# Was all the oxygen in my bonded cavity consumed, and how well can pressure readings tell?

## Question

I am working through an exercise on anodic bonding. Five cavities of different depths are etched into a silicon wafer and closed with a glass wafer at 350 °C ($T_b$ = 623.15 K). The bonder holds synthetic air at $p_b$ = 100 kPa with an oxygen mole fraction $x$ = 0.21. After cooling to 20 °C ($T_0$ = 293.15 K), the absolute pressure in each cavity is read. The readings are made up for the exercise and rounded as data would be.

| Depth $h$ (µm) | Pressure $p$ (kPa) |
|---|---|
| 10 | 57.5 |
| 20 | 47.0 |
| 30 | 44.3 |
| 50 | 41.1 |
| 100 | 39.5 |

Each reading has an independent random error with standard deviation $\sigma$ = 0.3 kPa. Seven further errors are common to all five cavities, with these standard uncertainties:

- pressure gauge: 1.0 % in gain and 0.2 kPa in zero;
- sealing conditions: 5 K in $T_b$ and 0.5 kPa in $p_b$;
- read-out temperature: 1 K;
- depth measurement: 1.0 % in scale and 0.2 µm in zero.

Cooling at constant volume should give 47.0 kPa at any depth, and the 20 µm cavity agrees with that. The cavity I care about is the 50 µm one. Removing all its oxygen would leave 37.2 kPa, yet it reads 41.1 kPa. Does that mean that just 60 % of the oxygen was consumed? How do I get the consumed fraction and the amount of released gas from these data, and with what errors?

## Answer

One reading cannot settle this, because gas can be released into a cavity as well as removed from it. Removal of a fixed fraction scales with the cavity's volume, while release from floor and lid scales with its footprint. Your five depths therefore separate the two.

### 1. From the molecule count to the pressure

I use five premises.

1. The gas is ideal, has the temperature of the walls and does not condense.
2. Each cavity is rigid, with footprint area $A$ and depth $h$, so its volume $Ah$ is the same at $T_b$ and $T_0$.
3. The seal closes while the gas inside is at $p_b$ and $T_b$, and it does not leak afterwards.
4. After sealing, the walls bind a fraction $y$ of the trapped molecules, and a net number $sA$ of molecules is added to the gas. Here $s$ is counted per footprint area, floor and lid together. A process that removes a fixed number of molecules per footprint area makes a negative contribution to $s$.
5. The parameters $y$ and $s$ are the same in all five cavities.

With $k_B$ the Boltzmann constant and all temperatures absolute, the number of molecules trapped at sealing is

$$N_b=\frac{p_bAh}{k_BT_b}.$$

By premise 4, the number in the gas at read-out is $N=(1-y)N_b+sA$. Putting this into $p=Nk_BT_0/(Ah)$ cancels the area:

$$p=(1-y)\,p_b\frac{T_0}{T_b}+\frac{s\,k_BT_0}{h}.\tag{1}$$

I write

$$p_c=p_b\frac{T_0}{T_b}$$

for the pressure that cooling alone would give, here 47.04 kPa. The unknowns are $y$ and $s$.

### 2. What one cavity determines

Your estimate attributes the whole deficit below $p_c$ to consumption. By (1), this apparent fraction is

$$y_{\rm app}\equiv1-\frac{p}{p_c}=y-\frac{s\,k_BT_b}{p_bh}.\tag{2}$$

For the 50 µm cavity, $y_{\rm app}$ = 0.126. Equation (2) is one linear condition on two unknowns, so the reading fixes a line in the $(y,s)$ plane. The point $y$ = 0.126, $s=0$ lies on it. So does the point $y=x$, $s$ = 48.6 nm⁻², at which all the oxygen is gone. Both reproduce your reading.

Reading the same cavity at a second temperature adds no condition. At fixed $y$ and $s$, both terms of (1) are proportional to $T_0$, which is why $T_0$ is absent from (2). The depth does appear in (2), so it is a variable that separates the unknowns.

The table already shows that $s$ is positive. The 10 µm cavity reads more than $p_c$, and for $y\ge0$ equation (1) cannot give that unless $s>0$.

### 3. Inverting the five readings

Choose the reference length $h_r$ = 50 µm, a defined number without error, and set $u_i=h_r/h_i$ for cavity $i$. Equation (1) becomes a straight line:

$$p_i=a+bu_i,\qquad a=(1-y)\,p_c,\qquad b=\frac{s\,k_BT_0}{h_r}.\tag{3}$$

The intercept $a$ is the pressure of the trapped gas that remains. The slope $b$ is the pressure of the released gas in a cavity of depth $h_r$. Once they are known,

$$y=1-\frac{a\,T_b}{p_bT_0},\qquad s=\frac{b\,h_r}{k_BT_0}.\tag{4}$$

All $n=5$ readings have the same $\sigma$, so I minimise the unweighted sum $\sum_i(p_i-a-bu_i)^2$. Setting its derivatives with respect to $a$ and $b$ to zero gives

$$\sum_i(p_i-a-bu_i)=0,\qquad\sum_iu_i\,(p_i-a-bu_i)=0.$$

Let a bar denote the mean over the cavities, and define $S=\sum_i(u_i-\bar u)^2$. The first condition gives $a=\bar p-b\bar u$. Substituting it into the second gives $bS=\sum_i(u_i-\bar u)p_i$. Both estimates are thus weighted sums of the readings:

$$a=\sum_i\alpha_ip_i,\qquad b=\sum_i\beta_ip_i,\tag{5}$$

$$\beta_i=\frac{u_i-\bar u}{S},\qquad\alpha_i=\frac1n-\bar u\,\beta_i.$$

Because $\sum_i(u_i-\bar u)=0$, the weights obey

$$\sum_i\alpha_i=1,\quad\sum_i\alpha_iu_i=0,\quad\sum_i\beta_i=0,\quad\sum_i\beta_iu_i=1.\tag{6}$$

These identities say that a constant added to all readings goes entirely into $a$, and that a term proportional to $u_i$ goes entirely into $b$.

Your depths give $\bar u$ = 2.133 and $S$ = 12.52. The table lists the weights and the residuals $r_i=p_i-a-bu_i$ of the resulting line.

| $h_i$ (µm) | $u_i$ | $\alpha_i$ | $\beta_i$ | $r_i$ (kPa) |
|---|---|---|---|---|
| 10 | 5.000 | -0.2884 | 0.2289 | 0.11 |
| 20 | 2.500 | 0.1375 | 0.0293 | -0.35 |
| 30 | 1.667 | 0.2795 | -0.0373 | 0.29 |
| 50 | 1.000 | 0.3931 | -0.0905 | -0.23 |
| 100 | 0.500 | 0.4783 | -0.1304 | 0.18 |

The sums (5) are $a$ = 37.31 kPa and $b$ = 4.017 kPa. Equation (4) turns them into

$y$ = 0.207 and $s$ = 49.6 molecules per nm² of footprint.

To test the straight line, take the random errors to be Gaussian. If the model holds, $\chi^2=\sum_ir_i^2/\sigma^2$ then follows a chi-square distribution with $n-2=3$ degrees of freedom. The data give $\chi^2$ = 3.41, and a value at least that large has probability 0.33, so the residuals give no reason to reject the line. The best fit with $s=0$ is the constant $\bar p$. It has $\chi^2$ = 2248 for 4 degrees of freedom, which rules out a depth-independent pressure.

### 4. How the random errors carry through

By (5), errors $\delta p_i$ in the readings shift the estimates by

$$\delta a=\sum_i\alpha_i\,\delta p_i,\qquad\delta b=\sum_i\beta_i\,\delta p_i.\tag{7}$$

For independent errors of zero mean, the expectation of $\delta p_i\,\delta p_j$ is $\sigma^2$ when $i=j$ and zero otherwise. The variances and the covariance are then $\sigma^2$ times $\sum\alpha_i^2$, $\sum\beta_i^2$ and $\sum\alpha_i\beta_i$. Using $\sum\beta_i=0$ and $\sum\beta_i^2=1/S$,

$$\sigma_a^2=\sigma^2\left(\frac1n+\frac{\bar u^2}{S}\right),\qquad\sigma_b^2=\frac{\sigma^2}{S},\qquad\operatorname{Cov}(a,b)=-\frac{\sigma^2\bar u}{S}.\tag{8}$$

The term $\bar u^2/S$ is the cost of extrapolating from the measured depths to $u=0$, that is, to an infinitely deep cavity. If the depths are brought together, $S$ tends to zero and both variances diverge, which is the ambiguity of section 2 again.

For your depths, $\sigma_a$ = 0.23 kPa and $\sigma_b$ = 0.085 kPa. Equation (4) is linear in $a$ and $b$, so the random uncertainties of the parameters are

$$\sigma_{y,\rm r}=\frac{\sigma_a}{p_c},\qquad\sigma_{s,\rm r}=\frac{\sigma_b\,h_r}{k_BT_0}.$$

They come to 0.0048 and 1.05 nm⁻², the latter being 2.1 % of $s$.

The two errors are correlated. Since $y$ falls when $a$ rises, the negative covariance in (8) becomes a positive correlation coefficient between $y$ and $s$:

$$\rho=\frac{\bar u}{\sqrt{\bar u^2+S/n}}.$$

Here $\rho$ = 0.80. An overestimate of the consumption tends to come with an overestimate of the release, since the two have opposite effects on the pressure.

The covariance matters when you use the fit to predict a pressure. The variance of $a+bu$ is $\sigma_a^2+u^2\sigma_b^2+2u\operatorname{Cov}(a,b)$, which by (8) is

$$\sigma_{\rm fit}^2(u)=\sigma^2\left[\frac1n+\frac{(u-\bar u)^2}{S}\right].\tag{9}$$

At $u=1$ this gives $\sigma_{\rm fit}$ = 0.17 kPa. Dropping the covariance would give the larger value 0.24 kPa.

### 5. How the common errors carry through

I define each error as the value used minus the true value, and work to first order in the errors. I take the seven common errors to have zero mean and to be independent of each other and of the random errors. The depths are taken to have no errors besides their common scale and zero.

Logarithmic differentiation of $1-y$ and $s$ in (4) gives

$$\delta y=-(1-y)\left(\frac{\delta a}{a}+\frac{\delta T_b}{T_b}-\frac{\delta p_b}{p_b}-\frac{\delta T_0}{T_0}\right),\tag{10}$$

$$\frac{\delta s}{s}=\frac{\delta b}{b}-\frac{\delta T_0}{T_0}.\tag{11}$$

The errors in $T_b$, $p_b$ and $T_0$ appear here directly. The other four act through $a$ and $b$, and follow from (6) and (7).

**Gauge gain.** A relative gain error $g$ gives $\delta p_i=g\,(a+bu_i)$. Hence $\delta a=ga$ and $\delta b=gb$.

**Gauge zero.** An offset $z$ gives $\delta p_i=z$. Hence $\delta a=z$ and $\delta b=0$.

**Depths.** If the depth used is too large by $\delta h_i$, the cavity's true pressure is

$$a+\frac{b\,h_r}{h_i-\delta h_i}\approx a+bu_i+bu_i\frac{\delta h_i}{h_i}.$$

A depth error therefore acts like a reading error $\delta p_i=bu_i\,\delta h_i/h_i$. For a scale error, $\delta h_i=\lambda h_i$, this is proportional to $u_i$, so $\delta a=0$ and $\delta b=\lambda b$. For a zero error, $\delta h_i=\Delta$, it equals $bu_i^2\Delta/h_r$, so

$$\delta a=K_a\frac{b\,\Delta}{h_r},\qquad\delta b=K_b\frac{b\,\Delta}{h_r},$$

with $K_a=\sum_i\alpha_iu_i^2$ = -5.06 and $K_b=\sum_i\beta_iu_i^2$ = 5.68.

Inserting these results into (10) and (11) gives the error budget. Each number is the signed shift caused by an error of plus one standard uncertainty.

| Source | Formula for $\delta y$ | $\delta y$ | Formula for $\delta s/s$ | $\delta s/s$ (%) |
|---|---|---|---|---|
| Gauge gain | $-(1-y)g$ | -0.0079 | $g$ | 1.00 |
| Gauge zero | $-z/p_c$ | -0.0043 | 0 | 0 |
| Sealing temperature | $-(1-y)\,\delta T_b/T_b$ | -0.0064 | 0 | 0 |
| Sealing pressure | $(1-y)\,\delta p_b/p_b$ | 0.0040 | 0 | 0 |
| Read-out temperature | $(1-y)\,\delta T_0/T_0$ | 0.0027 | $-\delta T_0/T_0$ | -0.34 |
| Depth scale | 0 | 0 | $\lambda$ | 1.00 |
| Depth zero | $-K_ab\Delta/(p_ch_r)$ | 0.0017 | $K_b\Delta/h_r$ | 2.27 |

Independent contributions add in quadrature. The common errors total 0.0121 in $y$ and 2.7 % in $s$. Adding the random errors of section 4 in the same way gives the result, with standard uncertainties:

> $y$ = 0.207 ± 0.013
>
> $s$ = (49.6 ± 1.7) nm⁻²

The largest contribution to the error in $y$ is the gauge gain, followed by the sealing temperature. Both enter through $1-y$, so their relative effect on $y$ is magnified by $(1-y)/y$ = 3.8. The largest contribution to the error in $s$ is the depth zero. The sealing conditions do not enter $s$ at all.

The acceptable $\chi^2$ is no check on this budget. The values of $T_b$, $p_b$ and $T_0$ are not used in fitting the line, and errors in gain, gauge zero or depth scale turn one straight line into another. The depth zero does bend the line, changing residual $i$ by $(b\Delta/h_r)(u_i^2-K_a-K_bu_i)$. For one standard uncertainty the largest such change has magnitude 0.046 kPa, less than a fifth of $\sigma$.

### 6. The answer for your cavity

Pressure counts molecules without identifying them. To relate $y$ to oxygen, I add the premises that oxygen is the one trapped species the walls bind and that the stated $x$ has no error. The consumed share of the trapped oxygen is then

$y/x$ = 0.99 ± 0.06.

The estimate of $y$ lies 0.24 standard uncertainties below $x$, and 16 standard uncertainties above zero. **The data are consistent with consumption of all the trapped oxygen.** A value of $y$ two standard uncertainties below the estimate would still correspond to 86 % of the oxygen.

For the 50 µm cavity, the fitted parameters give this balance:

| Contribution | Molecules per nm² of footprint | Pressure at $T_0$ (kPa) |
|---|---|---|
| Trapped at sealing | 581.2 | 47.04 |
| Consumed | -120.2 | -9.73 |
| Released, net | 49.6 | 4.02 |
| Present at read-out | 510.6 | 41.33 |

The random uncertainty of the final pressure is the 0.17 kPa found from (9). Released gas replaces 41 % of the molecules consumed, which is why your one-cavity estimate came out low.

The two effects cancel when $y\,p_c=s\,k_BT_0/h$, that is, at the depth

$$h_*=\frac{s\,k_BT_b}{y\,p_b}.$$

The fit gives $h_*$ = 20.6 µm. Your 20 µm cavity is within 1 µm of this depth, so its agreement with $p_c$ comes from that cancellation.

The depth $h$ is varied in the figure, which shows your readings and equation (1) at fixed $s$ = 49.6 nm⁻², for the fitted $y$ = 0.207 and for $y$ shifted either way by its total standard uncertainty $\sigma_y$ = 0.013. The fitted curve crosses $p_c$ at $h_*$, with release dominating in shallower cavities and consumption in deeper ones. At large depth it levels off towards $a$ = 37.3 kPa, and the two shifted curves bracket the 37.2 kPa that removing all the oxygen would leave.

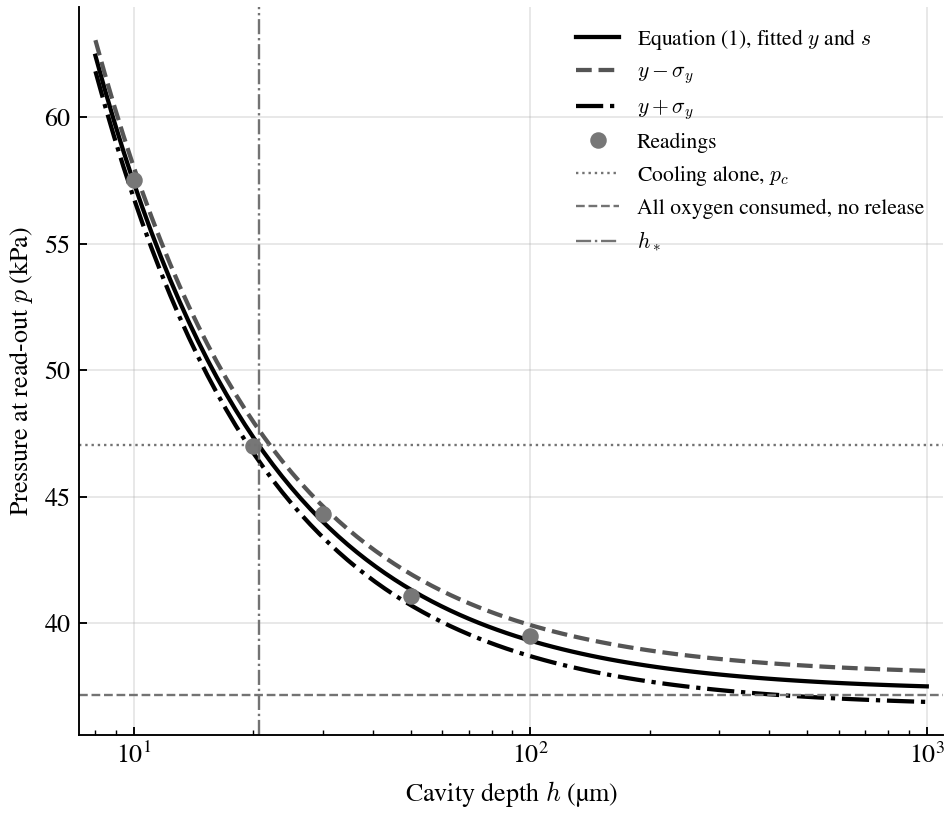

If you instead impose $y=x$ and use the 50 µm cavity by itself, equation (1) gives

$$s=\frac{h}{k_BT_0}\left[p-(1-x)\,p_b\frac{T_0}{T_b}\right],$$

which is the 48.6 nm⁻² of section 2. The bracket is a difference of two nearly equal pressures. The random error contributes $h\sigma/(k_BT_0)$ = 3.7 nm⁻², and the sealing temperature contributes $h(1-x)\,p_b\,\delta T_b/(k_BT_b^2)$ = 3.7 nm⁻². Each exceeds the entire uncertainty of $s$ from the five-depth fit, even though that fit leaves $y$ free.

### 7. What the intercept cannot separate

Anything that changes the number of molecules in proportion to $h$ enters the intercept and is reported as $y$. Two cases follow from relaxing the premises.

First, the intercept determines the combination $(1-y)\,p_b/T_b$, so the inferred $y$ depends on premise 3. The same readings would follow with no consumption if the gas had been at $T_b/(1-y)$ = 786 K when the seal closed, or at $(1-y)\,p_b$ = 79.3 kPa. It is the independent knowledge of the sealing conditions that excludes these alternatives.

Second, let the side walls release $s_w$ molecules per wall area. If every cavity has a square footprint of side $L$, this adds $4Lh\,s_w$ molecules to the volume $L^2h$. The pressure rises by $4s_wk_BT_0/L$ at every depth, and the fit returns

$$y_{\rm fit}=y-\frac{4s_wk_BT_b}{L\,p_b}.$$

For an assumed $L$ = 2 mm and an assumed $s_w$ = 25 nm⁻², the model's $y_{\rm fit}$ is too low by 0.0043, which is less than the uncertainty found above. The bias is proportional to $1/L$, so repeating the depth series at a second footprint size would separate it from $y$.

### 8. Reducing the error in the consumed fraction

Return to premises 1 to 5. Measuring $m$ cavities at each depth divides the variances (8) by $m$ and leaves the common errors as they are. However large $m$ is, the uncertainty of $y$ stays above 0.012, compared with 0.013 now.

A reference wafer removes most of the common errors. Suppose a second wafer with the same five depths is sealed in a gas that is not consumed. Assume that it has the same true $p_b$, $T_b$, $T_0$ and $s$, and the same gauge and depth errors. Its true intercept is $a_{\rm ref}=p_c$, so

$$y=1-\frac{a}{a_{\rm ref}},\qquad\delta y=-\frac{\delta a-(1-y)\,\delta a_{\rm ref}}{p_c}.$$

The values of $p_b$, $T_b$ and $T_0$ are no longer needed, and the gain cancels in the ratio. The gauge zero and the depth zero shift both intercepts equally, so their entries $\delta y_z$ and $\delta y_\Delta$ in the budget are multiplied by $y$. The random errors of the two wafers are independent, which gives

$$\sigma_y^2=\left[1+(1-y)^2\right]\frac{\sigma_a^2}{p_c^2}+y^2\left(\delta y_z^2+\delta y_\Delta^2\right).$$

With your numbers, $\sigma_y$ = 0.0062, less than half the single-wafer value. Five reference readings would thus fix the consumed share of the oxygen to ± 2.9 percentage points.